# Saturation voltage at forced gain from a two-site transistor

I want the smallest model that gives the collector–emitter voltage of a saturated bipolar transistor when the circuit fixes the ratio $k=I_C/I_B$. A single site holds a single electron population. With one Boltzmann law for both junctions this forces $V_{BE}=V_{BC}$, hence $V_{CE}=0$. So I need at least two sites, and two turn out to suffice.

## Model and conventions

The device is an npn transistor. $I_C$ and $I_B$ are positive into the device, $I_E=I_C+I_B$ is positive out of the emitter, and $q>0$ is the elementary charge. The voltages are $V_{BE}=V_B-V_E$ and $V_{BC}=V_B-V_C$, so that
$$V_{CE}=V_{BE}-V_{BC},\qquad V_T=\frac{k_BT}{q}.$$

Site 1 is the emitter edge of the base and site 2 the collector edge. Each has the mean equilibrium electron number $N_0$. The junctions fix the populations by the Boltzmann law:
$$n_1=N_0e^{V_{BE}/V_T},\qquad n_2=N_0e^{V_{BC}/V_T}.$$

Electrons hop between the sites with rate $w$ in either direction. They recombine with holes at rates $\gamma_1$ and $\gamma_2$, which act on the excess over $N_0$. The base contact supplies these holes. I take a steady state, bias-independent rates and no series resistance; the voltages are therefore intrinsic ones.

With the scaled excesses $X=n_1/N_0-1$ and $Y=n_2/N_0-1$, counting electrons gives
$$I_C=qN_0\left[w(X-Y)-\gamma_2Y\right],\qquad I_B=qN_0\left[\gamma_1X+\gamma_2Y\right].$$

I now define
$$I_S=qwN_0,\qquad \beta_F=\frac{w}{\gamma_1},\qquad \beta_R=\frac{w}{\gamma_2}.$$

The two balances become
$$\frac{I_C}{I_S}=X-\left(1+\frac1{\beta_R}\right)Y,\qquad \frac{I_B}{I_S}=\frac{X}{\beta_F}+\frac{Y}{\beta_R}.$$

These are the Ebers–Moll equations in transport form. At $Y=0$ they give $I_C/I_B=\beta_F$, so $\beta_F$ is the forward current gain. At $X=0$ the ratio of emitter current into the device to base current is $-I_E/I_B=\beta_R$, the reverse gain.

## Closed solution

Let $b=I_B/I_S>0$ and $0\le k<\beta_F$. I have two linear equations with right-hand sides $kb$ and $b$. Their determinant is
$$\frac1{\beta_F}+\frac1{\beta_R}+\frac1{\beta_F\beta_R}=\frac{1+\beta_F+\beta_R}{\beta_F\beta_R},$$
which does not contain $k$. Cramer's rule gives
$$X=\frac{b\,\beta_F(\beta_R+1+k)}{1+\beta_F+\beta_R},\qquad Y=\frac{b\,\beta_R(\beta_F-k)}{1+\beta_F+\beta_R}.$$

Both excesses are positive, so both junctions are forward biased. The voltage at any drive is
$$V_{CE}=V_T\ln\frac{1+X}{1+Y}.$$

The ratio of the excesses is free of $b$:
$$r=\frac XY=\frac{1+(1+k)/\beta_R}{1-k/\beta_F}.$$

At fixed $k<\beta_F$ both $X$ and $Y$ grow in proportion to $b$. When both are much larger than 1, the ones in the logarithm drop out and
$$\boxed{V_{CE,\mathrm{sat}}=V_T\ln\frac{1+(1+k)/\beta_R}{1-k/\beta_F}}$$

This is the limit $b\to\infty$ of the two-site solution. I can also write down what the limit leaves out:
$$\Delta=V_{CE,\mathrm{sat}}-V_{CE}=V_T\ln\frac{1+1/Y}{1+1/X}.$$

Since $X-Y$ is proportional to $\beta_F(1+k)+\beta_Rk>0$, I have $X>Y$ and $\Delta>0$. Since $\ln(1+1/Y)<1/Y$, I also have $\Delta<V_T/Y$. The collector junction, with the smaller excess, therefore sets the bound on the error.

## Numbers at 400 K

I use a model silicon npn transistor with assumed rates $w=$ 10¹⁰ s$^{-1}$, $\gamma_1=$ 10⁸ s$^{-1}$ and $\gamma_2=$ 5 × 10⁹ s$^{-1}$, and an assumed equilibrium number $N_0=$ 0.01. The resulting voltages belong to this model. The rates give $\beta_F=$ 100, $\beta_R=$ 2 and $I_S=$ 1.60 × 10⁻¹¹ A. The thermal voltage is 34.5 mV.

I drive the base with $I_B=$ 10⁻⁵ A and force $k=$ 95, so the collector current is 9.50 × 10⁻⁴ A. The steps are:

- The scaled drive is $b=$ 6.24 × 10⁵.
- The excesses are $X=$ 5.94 × 10⁷ and $Y=$ 6.06 × 10⁴.
- Their ratio is $r=$ 980.
- The boxed formula gives $V_{CE,\mathrm{sat}}=$ 237.4 mV.

The same base current at other forced gains gives the following values. The fourth column is the full two-site voltage, the fifth the boxed formula.

| $k$ | $V_{BE}$ (mV) | $V_{BC}$ (mV) | $V_{CE}$ (mV) | $V_{CE,\mathrm{sat}}$ (mV) | $\Delta$ (mV) |
|---|---|---|---|---|---|
| 10 | 547.4 | 479.2 | 68.2 | 68.2 | 2.72 × 10⁻⁵ |
| 50 | 595.8 | 458.9 | 136.9 | 136.9 | 5.58 × 10⁻⁵ |
| 90 | 615.2 | 403.5 | 211.7 | 211.7 | 2.84 × 10⁻⁴ |
| 95 | 617.0 | 379.6 | 237.4 | 237.4 | 5.68 × 10⁻⁴ |
| 99 | 618.4 | 324.1 | 294.3 | 294.3 | 0.00284 |

From the first row to the last, $V_{BC}$ falls while $V_{BE}$ rises. The closed solution shows why: $Y$ is proportional to $\beta_F-k$, and $X$ to $\beta_R+1+k$.

## What happens as $k$ approaches $\beta_F$

The boxed formula diverges as $k\to\beta_F$. The two-site voltage at fixed base current does not. In this limit $Y\to0$ and $X\to b\beta_F$, so
$$V_{CE}\to V_T\ln(1+b\beta_F).$$

For the model transistor this is 619 mV. The collector junction then has zero bias, and $V_{CE}=V_{BE}$.

At fixed $b$ the excess $Y$ falls to 1 at the gain given by
$$\beta_F-k=\frac{1+\beta_F+\beta_R}{b\,\beta_R}.$$

With the present drive this distance is 8.25 × 10⁻⁵. At that gain the boxed formula overestimates the two-site voltage by 23.9 mV. Being near $\beta_F$ is thus compatible with the formula as long as $\beta_F-k$ is much larger than this distance.

$\beta_F-k$ is varied on a logarithmic axis, with $I_B=$ 10⁻⁵ A, $\beta_F=$ 100, $\beta_R=$ 2 and $T=$ 400 K held fixed, and the two-site voltage is plotted with the boxed formula. The two curves coincide far to the right of the marked distance, where $Y=1$. To its left the boxed formula keeps rising, while the two-site voltage levels off at 619 mV.

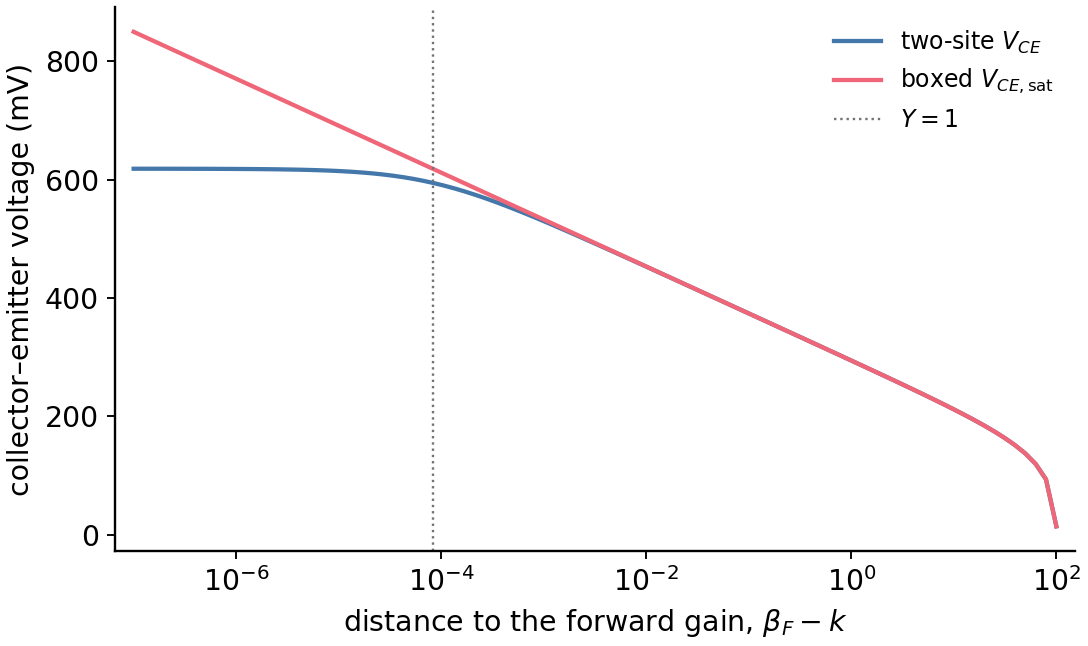

The other effect of the proximity is sensitivity to the gains. Differentiating the boxed formula at fixed $k$ and $T$ gives
$$\frac{\partial V_{CE,\mathrm{sat}}}{\partial\ln\beta_F}=-V_T\frac{k}{\beta_F-k},\qquad \frac{\partial V_{CE,\mathrm{sat}}}{\partial\ln\beta_R}=-V_T\frac{1+k}{\beta_R+1+k}.$$

The second magnitude is below $V_T$ for every $k$. The first exceeds $V_T$ once $k>\beta_F/2$. At $k=$ 95 the magnitudes are 655 mV and 33.8 mV per unit change of the logarithm.

## Comparison with the general statement

The general statement concerns any transistor that obeys the Ebers–Moll equations with positive $I_S$, $\beta_F$ and $\beta_R$. I can realise each such triple with two sites. I pick any $w>0$ and set
$$N_0=\frac{I_S}{qw},\qquad \gamma_1=\frac w{\beta_F},\qquad \gamma_2=\frac w{\beta_R}.$$

The terminal equations then agree term by term. The two-site result is therefore the general result, including the correction $\Delta$ at finite drive. The arbitrary choice of $w$ cancels from every terminal current.

I also check whether recombination inside the base changes the form. I insert a middle site with the same $N_0$, hopping rate $p$ to each neighbour and loss rate $\gamma_0$. Let $M$ be its scaled excess. Its steady state requires
$$p(X-M)+p(Y-M)-\gamma_0M=0,\qquad M=\frac{p(X+Y)}{2p+\gamma_0}.$$

Putting $M$ back into the two edge currents leaves a direct link $G$ between the edges and an added loss $S$ at each:
$$G=\frac{p^2}{2p+\gamma_0},\qquad S=\frac{p\gamma_0}{2p+\gamma_0}.$$

These are the two-site equations again, with
$$\beta_F'=\frac{G}{\gamma_1+S},\qquad \beta_R'=\frac{G}{\gamma_2+S}.$$

The boxed formula keeps its form; the gains in it change. For numbers I take $p=2w$, which gives $G=w$ at $\gamma_0=0$, and an assumed $\gamma_0=$ 2 × 10⁶ s$^{-1}$. The forward gain becomes 99.00 and the reverse gain 2.000. At $k=$ 95 the saturation voltage rises by 7.31 mV to 244.7 mV.

## Reading the gains back

The formula is linear in the inverse gains. With $e_i=\exp(V_i/V_T)$ for a saturation voltage $V_i$ taken at forced gain $k_i$,
$$e_i-1=\frac{e_ik_i}{\beta_F}+\frac{1+k_i}{\beta_R}.$$

Two readings with $k_2>k_1>0$ therefore determine both gains. I define
$$D=e_2k_2(1+k_1)-e_1k_1(1+k_2)$$
and obtain
$$\frac1{\beta_F}=\frac{(e_2-1)(1+k_1)-(e_1-1)(1+k_2)}{D},$$
$$\frac1{\beta_R}=\frac{e_2k_2(e_1-1)-e_1k_1(e_2-1)}{D}.$$

On the model curve $D>0$, because both $e$ and $k/(1+k)$ increase with $k$.

As an exercise I take made-up intrinsic readings of 137 mV at $k_1=$ 50 and 237 mV at $k_2=$ 95, both at 400 K. They return $\beta_F=$ 100.1 and $\beta_R=$ 1.989. The model values are 100.0 and 2.000.